# Polarisation charge in a continuum solvent and its sum rule

## Model and conventions

The solute is a fixed free-charge density $\rho(\mathbf r)$, nuclei and electrons together, with total charge $Q=\int\rho\,dV$. The solvent is a linear, local, isotropic dielectric of relative permittivity $\varepsilon(\mathbf r)\ge 1$. The *cavity* is the region around the solute where $\varepsilon=1$. The *wall* is the region in which $\varepsilon$ passes from 1 to the bulk value $\varepsilon_b>1$. Three premises hold throughout:

1. Outside a bounded region, $\varepsilon=\varepsilon_b$.
2. The density $\rho$ is absolutely integrable and may reach through the wall into the bulk. Any point charges lie inside the cavity.
3. The solute is isolated: there are no mobile ions and no electrodes, and the potential $\phi$ vanishes at infinity.

Units are SI, and $e>0$ is the elementary charge. The field is $\mathbf E=-\nabla\phi$, the polarisation is $\mathbf P=\varepsilon_0(\varepsilon-1)\mathbf E$, and the displacement is $\mathbf D=\varepsilon_0\varepsilon\mathbf E$. Gauss's law $\nabla\cdot\mathbf D=\rho$ then gives the generalised Poisson equation

$$\nabla\cdot(\varepsilon\nabla\phi)=-\frac{\rho}{\varepsilon_0}.\tag{1}$$

We abbreviate

$$f=1-\frac{1}{\varepsilon_b}.$$

## Problem 1. Move the dielectric into the source term

For differentiable $\varepsilon$, rewrite (1) as a vacuum Poisson equation with an additional source $\rho_{\rm pol}$. Show that this source is the bound charge $-\nabla\cdot\mathbf P$.

**Solution.** The product rule turns (1) into

$$\varepsilon\nabla^2\phi+\nabla\varepsilon\cdot\nabla\phi=-\frac{\rho}{\varepsilon_0}.$$

Divide by $\varepsilon$, use $\nabla\varepsilon/\varepsilon=\nabla\ln\varepsilon$, and write $\rho/\varepsilon=\rho-(1-1/\varepsilon)\rho$. The result is

$$\nabla^2\phi=-\frac{\rho+\rho_{\rm pol}}{\varepsilon_0},\tag{2}$$

with the polarisation charge density

$$\rho_{\rm pol}=\underbrace{\varepsilon_0\,\nabla\ln\varepsilon\cdot\nabla\phi}_{\rho_{\rm grad}}\;+\;\underbrace{\left(-\frac{\varepsilon-1}{\varepsilon}\,\rho\right)}_{\rho_{\rm loc}}.\tag{3}$$

The gradient term $\rho_{\rm grad}$ vanishes where $\varepsilon$ is uniform, so it is confined to the wall. It contains the unknown potential, so (2) and (3) must be solved together.

The local term $\rho_{\rm loc}$ is known as soon as $\rho$ and $\varepsilon$ are given. It vanishes in the cavity. Wherever solute charge overlaps the dielectric, it has the opposite sign to $\rho$ and cancels the fraction $1-1/\varepsilon$ of it.

To identify the source, take the divergence of $\varepsilon_0\mathbf E=\mathbf D-\mathbf P$:

$$-\varepsilon_0\nabla^2\phi=\rho-\nabla\cdot\mathbf P.$$

Comparison with (2) gives $\rho_{\rm pol}=-\nabla\cdot\mathbf P$.

Replacing $\varepsilon_0$ by $1/4\pi$ in (2) and (3) gives the same result in Gaussian units:

$$\nabla^2\phi=-4\pi(\rho+\rho_{\rm pol}),\qquad \rho_{\rm pol}=\frac{1}{4\pi}\nabla\ln\varepsilon\cdot\nabla\phi-\frac{\varepsilon-1}{\varepsilon}\rho .$$

## Problem 2. Find the total polarisation charge

Without solving for $\phi$, find $Q_{\rm pol}=\int\rho_{\rm pol}\,dV$ for a cavity of arbitrary shape. Then find the separate integrals of the two terms in (3).

**Solution.** Take a closed surface $S$ on which the permittivity has one constant value $\varepsilon_S$. Let it enclose the free charge $Q(S)$ and the polarisation charge $Q_{\rm pol}(S)$, and let $E_n$ be the field along its outward normal. Apply the divergence theorem first to (1) and then to (2):

$$\varepsilon_0\varepsilon_S\oint_S E_n\,dA=Q(S),\qquad \varepsilon_0\oint_S E_n\,dA=Q(S)+Q_{\rm pol}(S).$$

The same flux appears in both equations. Eliminating it gives

$$Q_{\rm pol}(S)=-\left(1-\frac{1}{\varepsilon_S}\right)Q(S).\tag{4}$$

Now let $S$ be a sphere whose radius grows without limit. By premise 1, $\varepsilon_S$ becomes $\varepsilon_b$, and by premises 2 and 3, $Q(S)$ tends to $Q$. This gives the **sum rule**

$$\boxed{\;\int\rho_{\rm pol}\,dV=-\left(1-\frac{1}{\varepsilon_b}\right)Q=-fQ\;}\tag{5}$$

The shape of the cavity, the profile of the wall and the distribution of $\rho$ did not enter the argument, so (5) holds whatever they are. Solute and polarisation charge together carry $Q/\varepsilon_b$. For a neutral solute, the polarisation charge integrates to zero.

The integral of the local term follows directly from (3). Subtracting it from (5) gives the integral of the gradient term:

$$Q_{\rm loc}=-\int\left(1-\frac1\varepsilon\right)\rho\,dV,\qquad Q_{\rm grad}=-\int\left(\frac1\varepsilon-\frac1{\varepsilon_b}\right)\rho\,dV.\tag{6}$$

The two weights add up to $f$ at every point. An element of solute charge in the cavity contributes its whole share to $Q_{\rm grad}$, an element in the bulk contributes it to $Q_{\rm loc}$, and an element in the wall divides it between the two.

## Problem 3. Shrink the wall to a sharp step

Let the wall be a layer of thickness $w$ along a smooth closed surface. Within it, $\varepsilon$ is a function of the distance $z$ along the normal $\mathbf n$, which points from the cavity into the solvent. Take $\rho$ and $\mathbf E$ to stay bounded in the layer as $w\to0$. Find the resulting surface charge density $\sigma$ and check the sum rule.

**Solution.** Apply Gauss's law to a small pillbox with one face on the cavity side of the wall and the other at any depth within it. The enclosed free charge and the flux through the rim both vanish as $w\to0$. In this limit $D_n$ is therefore constant across the layer. Its value is that on the cavity side, where $\varepsilon=1$:

$$D_n=\varepsilon_0E_n^{\rm in}.$$

Within the layer $\partial\phi/\partial z=-D_n/(\varepsilon_0\varepsilon)$, so the gradient term becomes a total derivative:

$$\rho_{\rm grad}=-\frac{D_n}{\varepsilon^2}\frac{d\varepsilon}{dz}=D_n\frac{d}{dz}\left(\frac1\varepsilon\right).$$

Its integral across the layer is $D_n(1/\varepsilon_b-1)$ for any profile $\varepsilon(z)$. The local term is bounded, so its integral across the layer vanishes with $w$. Hence

$$\boxed{\;\sigma=-\varepsilon_0\,\frac{\varepsilon_b-1}{\varepsilon_b}\,E_n^{\rm in}\;}\tag{7}$$

In Gaussian units this reads $\sigma=-[(\varepsilon_b-1)/(4\pi\varepsilon_b)]\,E_n^{\rm in}$. Here $E_n^{\rm in}$ is the total normal field just inside the surface, including the field of the polarisation charge itself. Just outside, the normal field is $E_n^{\rm out}=E_n^{\rm in}/\varepsilon_b$, so (7) agrees with the jump condition $\sigma=\varepsilon_0(E_n^{\rm out}-E_n^{\rm in})$.

For the sum rule, split the solute charge into the parts inside and outside the cavity, $Q=Q_{\rm in}+Q_{\rm out}$. The cavity contains no polarisation charge, so $\varepsilon_0\oint E_n^{\rm in}\,dA=Q_{\rm in}$. Beyond the step, (3) reduces to the volume density $\rho_{\rm pol}=-f\rho$. The surface and volume totals are therefore

$$Q_\sigma=\oint\sigma\,dA=-fQ_{\rm in},\qquad Q_{\rm vol}=-fQ_{\rm out}.\tag{8}$$

Their sum is $-fQ$, as (5) requires. If $Q_{\rm out}\ne0$, the surface charge alone misses the sum rule by $Q_{\rm vol}$, however accurately $\sigma$ is calculated.

## Problem 4. Test the rule on an off-centre charge

A point charge $q_0$ lies at a distance $d<a$ from the centre of a sharp spherical cavity of radius $a$. Find $\sigma$ as a function of the polar angle $\theta$, measured from the direction of the charge, and integrate it.

**Solution.** Expand the potential in Legendre polynomials $P_l(\cos\theta)$. For $d<r<a$ it is the Coulomb potential of the charge plus a solution of Laplace's equation that is regular at the centre:

$$\phi=\frac{q_0}{4\pi\varepsilon_0a}\sum_{l=0}^\infty\left(\frac da\right)^l\left[\left(\frac ar\right)^{l+1}+A_l\left(\frac ra\right)^l\right]P_l(\cos\theta).$$

For $r>a$ the potential must decay, so the square bracket is replaced by $B_l(a/r)^{l+1}$. Continuity of $\phi$ and of $D_n$ at $r=a$ requires

$$1+A_l=B_l,\qquad (l+1)-lA_l=\varepsilon_b(l+1)B_l .$$

The solution is

$$A_l=-\frac{(l+1)(\varepsilon_b-1)}{(l+1)\varepsilon_b+l},\qquad B_l=\frac{2l+1}{(l+1)\varepsilon_b+l}.$$

Insert $E_n^{\rm in}=-\partial\phi/\partial r$, taken just inside $r=a$, into (7):

$$\sigma(\theta)=-\frac{q_0}{4\pi a^2}\sum_{l=0}^\infty\frac{(\varepsilon_b-1)(l+1)(2l+1)}{(l+1)\varepsilon_b+l}\left(\frac da\right)^lP_l(\cos\theta).\tag{9}$$

Every $P_l$ with $l\ge1$ integrates to zero over the sphere. The $l=0$ term is the uniform density $-fq_0/(4\pi a^2)$, so $Q_\sigma=-fq_0$ for every $d<a$. Moving a charge within the cavity redistributes the surface charge and leaves its total unchanged.

## Problem 5. Obtain the energy of a spherical solute

Let $\rho$ and $\varepsilon$ both be spherically symmetric, and let $q(r)$ be the free charge within radius $r$. Find the polarisation charge $q_{\rm pol}(r)$ within that radius. Then find the polarisation energy $W$, defined as the work of assembling $\rho$ in the solvent minus the work of assembling it in vacuum.

**Solution.** The permittivity is constant on every concentric sphere, so (4) applies at each radius:

$$q_{\rm pol}(r)=-\left(1-\frac1{\varepsilon(r)}\right)q(r).\tag{10}$$

Gauss's law gives $d\phi/dr=-q/(4\pi\varepsilon_0\varepsilon r^2)$, and the two terms of (3) become

$$4\pi r^2\rho_{\rm grad}=q\,\frac{d}{dr}\left(\frac1\varepsilon\right),\qquad 4\pi r^2\rho_{\rm loc}=-\left(1-\frac1\varepsilon\right)\frac{dq}{dr}.\tag{11}$$

These are the two terms that the product rule gives for the derivative of (10).

By (2), the potential in the solvent exceeds the vacuum potential by the Coulomb potential of $\rho_{\rm pol}$. Call this difference the reaction potential $\phi_R$. It vanishes at infinity and obeys

$$\frac{d\phi_R}{dr}=-\frac{q_{\rm pol}(r)}{4\pi\varepsilon_0r^2}.$$

The medium is linear, so $\phi_R$ grows in proportion as $\rho$ is raised from zero to its full value. The extra work is therefore

$$W=\frac12\int\rho\,\phi_R\,dV=\frac12\int\phi_R\,dq,$$

where $dq$ includes any point charge at the centre. Integrate by parts. The boundary terms vanish because $q$ starts from zero and $\phi_R$ ends at zero, which leaves

$$W=\frac1{8\pi\varepsilon_0}\int_0^\infty\frac{q\,q_{\rm pol}}{r^2}\,dr=-\frac1{8\pi\varepsilon_0}\int_0^\infty\left(1-\frac1\varepsilon\right)\frac{q^2}{r^2}\,dr.\tag{12}$$

For a sharp cavity of radius $a$ that contains all the solute charge, $q=Q$ for $r>a$, and (12) gives the Born energy

$$W_B=-\frac{fQ^2}{8\pi\varepsilon_0a}.\tag{13}$$

## Problem 6. Find the error of omitting the volume charge

A spherical ion in a sharp cavity of radius $a$ has $q(r)=Q\,[1-t(r)]$, so that $Qt(r)$ is the charge beyond radius $r$. For $r\ge a$, let $t$ fall monotonically from $\delta=t(a)<1$ to zero. Compare three treatments:

- **Full:** the surface and volume charges of (8) are both kept.
- **Truncated:** the volume charge is dropped.
- **Rescaled:** the volume charge is dropped and $\sigma$ is multiplied by $1/(1-\delta)$, which restores the sum rule.

**Solution.** In all three treatments $q_{\rm pol}=0$ inside the cavity. Outside it, $q_{\rm pol}$ equals $-fQ(1-t)$ in the full treatment, $-fQ(1-\delta)$ in the truncated one and $-fQ$ in the rescaled one.

The field at large distance is set by the sum of the free and polarisation charges. This sum is $Q/\varepsilon_b$ in the full and rescaled treatments. In the truncated treatment it is

$$Q-fQ(1-\delta)=\frac{Q}{\varepsilon_b}\left[1+(\varepsilon_b-1)\delta\right].\tag{14}$$

The relative error of the distant field is thus the outlying fraction $\delta$ multiplied by $\varepsilon_b-1$.

For the energies, define an average over the solvent region and two moments of the tail:

$$\langle g\rangle=a\int_a^\infty\frac{g(r)}{r^2}\,dr,\qquad \tau_1=\langle t\rangle,\qquad\tau_2=\langle t^2\rangle .$$

The weight is positive and $\langle1\rangle=1$. Insert each $q_{\rm pol}$ into the first integral of (12):

$$\begin{aligned}W_{\rm full}&=W_B\,(1-2\tau_1+\tau_2),\\ W_{\rm trunc}&=W_B\,(1-\delta)(1-\tau_1),\\ W_{\rm resc}&=W_B\,(1-\tau_1).\end{aligned}\tag{15}$$

Since $W_B<0$, the errors can be written as

$$W_{\rm trunc}-W_{\rm full}=|W_B|\,\langle(1-t)(\delta-t)\rangle,\qquad W_{\rm resc}-W_{\rm full}=-|W_B|\,\langle t(1-t)\rangle .$$

Both averages are non-negative because $0\le t\le\delta<1$. Therefore

$$W_{\rm resc}\le W_{\rm full}\le W_{\rm trunc}.\tag{16}$$

Truncation removes polarisation charge and weakens the binding to the solvent. Rescaling restores the missing amount but places it at $r=a$, closer to the centre than the volume charge it replaces, and so strengthens the binding beyond that of the full treatment.

## Problem 7. Apply the result to hydroxide in water

Model one isolated OH⁻ ion in a water bath as follows. The two nuclei, of total charge $+9e$, and two core electrons are merged into a point charge $+7e$ at the centre. The remaining electrons, an assumed number $N$ = 8, form a cloud with the assumed number density

$$n(r)=\frac{N}{8\pi\lambda^3}\exp(-r/\lambda),$$

so that $Q=-e$. Take an assumed decay length $\lambda$ = 0.02 nm, a sharp cavity of assumed radius $a$ = 0.18 nm, and an assumed bulk permittivity $\varepsilon_b$ = 80. All numbers that follow belong to this model.

Find (a) the charge outside the cavity, (b) the surface and volume polarisation charges, and (c) the errors of the truncated and rescaled treatments. Then (d) decide whether the charges in (b) change when the proton is moved off centre within the cavity, with the electron cloud held fixed.

**Solution.** (a) Put $x=r/\lambda$. The number of electrons beyond radius $r$ is

$$t=\frac N2\int_x^\infty y^2\exp(-y)\,dy=N\left(1+x+\frac{x^2}2\right)\exp(-x).\tag{17}$$

The enclosed charge is $q=-e(1-t)$, which has the form used in Problem 6. At the cavity surface, $x_a=a/\lambda$ = 9.0 and $\delta$ = 0.0499. Thus 4.99 per cent of one electron lies outside the cavity, and $Q_{\rm in}/e$ = -0.9501.

(b) The normal field just inside the surface is

$$E_n^{\rm in}=-\frac{e(1-\delta)}{4\pi\varepsilon_0a^2},$$

which equals −42.2 V/nm. It points inward, so (7) gives a positive surface charge, with $\sigma/e$ = 2.30 × 10¹⁴ cm⁻². The totals from (8) are:

| Contribution | Formula | Charge in units of $e$ |
|---|---|---|
| Surface, $Q_\sigma$ | $f(1-\delta)\,e$ | 0.9383 |
| Volume, $Q_{\rm vol}$ | $f\delta\,e$ | 0.0492 |
| Sum rule, $-fQ$ | $f\,e$ | 0.9875 |

(c) By (14), dropping the volume charge multiplies the distant field of the ion by 4.94.

For the energies, insert (17) into the averages, which take the form $\langle g\rangle=x_a\int_{x_a}^\infty g\,x^{-2}\,dx$. The integrands are

$$\frac{t}{x^2}=N\left(\frac1{x^2}+\frac1x+\frac12\right)\exp(-x),$$

$$\frac{t^2}{x^2}=N^2\left(\frac1{x^2}+\frac2x+2+x+\frac{x^2}4\right)\exp(-2x).$$

In each, the first two terms combine into a derivative, of $-N\exp(-x)/x$ and of $-N^2\exp(-2x)/x$ respectively. The remaining terms are polynomials times an exponential. Integration gives

$$\tau_1=N\left(1+\frac{x_a}2\right)\exp(-x_a),$$

$$\tau_2=N^2\left(1+\frac{21}{16}x_a+\frac58x_a^2+\frac18x_a^3\right)\exp(-2x_a).$$

The values are $\tau_1$ = 0.00543 and $\tau_2$ = 1.51 × 10⁻⁴, and (13) gives $W_B$ = -3.950 eV. Equation (15) then yields:

| Treatment | Total polarisation charge in units of $e$ | $W$ in eV | Error in meV |
|---|---|---|---|
| Full | 0.9875 | -3.908 | 0 |
| Truncated | 0.9383 | -3.733 | 175 |
| Rescaled | 0.9875 | -3.928 | −20.9 |

The energies are ordered as (16) requires. In this model, rescaling reduces the magnitude of the error and reverses its sign. The full and rescaled treatments both satisfy the sum rule yet differ in energy, so satisfying (5) is necessary but not sufficient for a correct polarisation charge.

(d) By superposition, moving the proton to a distance $d<a$ adds to $\sigma$ the terms of (9) with $l\ge1$ and $q_0=e$. These integrate to zero. The density $\rho$ outside the cavity is unchanged, so $Q_\sigma$ and $Q_{\rm vol}$ both keep the values found in (b).

## Problem 8. Give the hydroxide cavity a smooth wall

Keep the spherical ion of Problem 7 and replace the step by a wall of width $w$ centred on $r=a$, with the assumed profile

$$\ln\varepsilon=(3s^2-2s^3)\ln\varepsilon_b,\qquad s=\frac{r-a}{w}+\frac12,\qquad 0\le s\le1 .$$

The permittivity is 1 for $s<0$ and $\varepsilon_b$ for $s>1$. For assumed widths of 0.02, 0.04 and 0.08 nm, integrate the two terms of (3) separately, check the sum rule, and find the polarisation energy.

**Solution.** Within the wall,

$$\frac{d}{ds}\left(\frac1\varepsilon\right)=-\frac{6s(1-s)\ln\varepsilon_b}{\varepsilon}.$$

From (17), $dq/dx=-(eN/2)\,x^2\exp(-x)$. Inserting these derivatives and $q=-e(1-t)$ into (11) gives

$$Q_{\rm grad}=e\ln\varepsilon_b\int_0^1(1-t)\,\frac{6s(1-s)}{\varepsilon}\,ds,$$

$$Q_{\rm loc}=\frac{eN}{2}\int_0^\infty\left(1-\frac1\varepsilon\right)x^2\exp(-x)\,dx,$$

where the two variables are related by $x=x_a+(s-\tfrac12)\,w/\lambda$. The energy (12) becomes

$$W=-\frac{e^2}{8\pi\varepsilon_0\lambda}\int_0^\infty\left(1-\frac1\varepsilon\right)\frac{(1-t)^2}{x^2}\,dx .$$

Numerical integration gives the rows with finite width below. The first row is the sharp step of Problem 7, for which $Q_{\rm grad}$ becomes $Q_\sigma$ and $Q_{\rm loc}$ becomes $Q_{\rm vol}$.

| $w$ in nm | $Q_{\rm grad}/e$ | $Q_{\rm loc}/e$ | $Q_{\rm pol}/e$ | $W$ in eV |
|---|---|---|---|---|
| 0 | 0.9383 | 0.0492 | 0.9875 | -3.908 |
| 0.02 | 0.9282 | 0.0593 | 0.9875 | -3.998 |
| 0.04 | 0.9151 | 0.0724 | 0.9875 | -4.092 |
| 0.08 | 0.8763 | 0.1112 | 0.9875 | -4.287 |

A wider wall brings the dielectric further into the electron cloud. Over these widths $Q_{\rm loc}$ rises, $Q_{\rm grad}$ falls by the same amount in accordance with (6), and $W$ becomes more negative. The energy and the division of the polarisation charge therefore depend on the wall chosen for the model ion. The total is $(1-1/\varepsilon_b)\,e$ in every row, so the ion and its polarisation charge together carry $-e/\varepsilon_b$, or −0.0125 in units of $e$.

The enclosed polarisation charge $q_{\rm pol}(r)/e$ of (10) is plotted against the radius for the sharp step and the three smooth walls, with $a$ = 0.18 nm, $\lambda$ = 0.02 nm and $\varepsilon_b$ = 80 held fixed. The step gives a jump of $Q_\sigma/e$ = 0.9383 at $r=a$, whereas a wider wall starts to accumulate charge at a smaller radius and does so more gradually. Beyond its wall each curve joins the same function $f(1-t)$, which approaches the sum-rule value $f$ = 0.9875 as the tail of the electron cloud is enclosed.

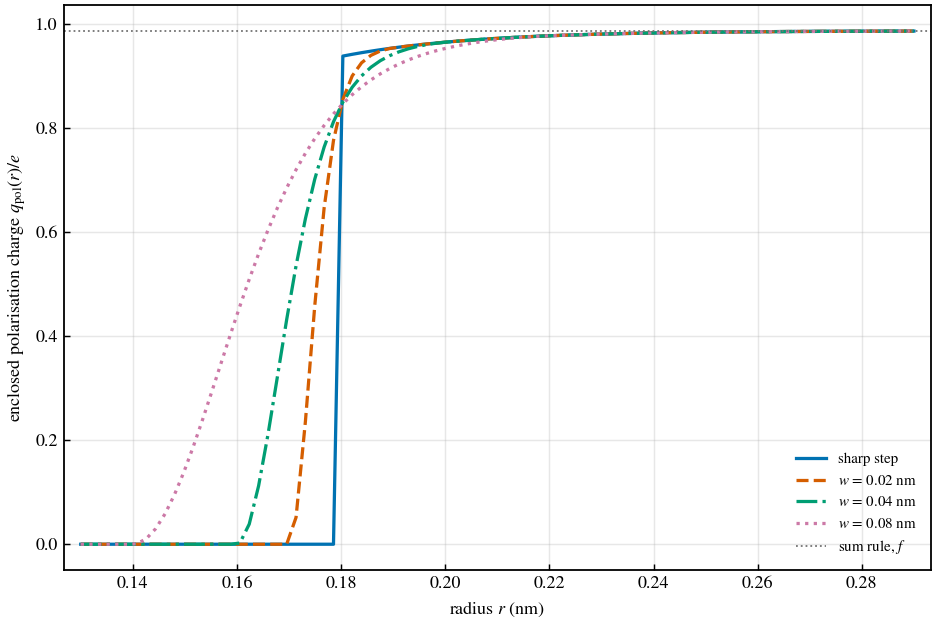

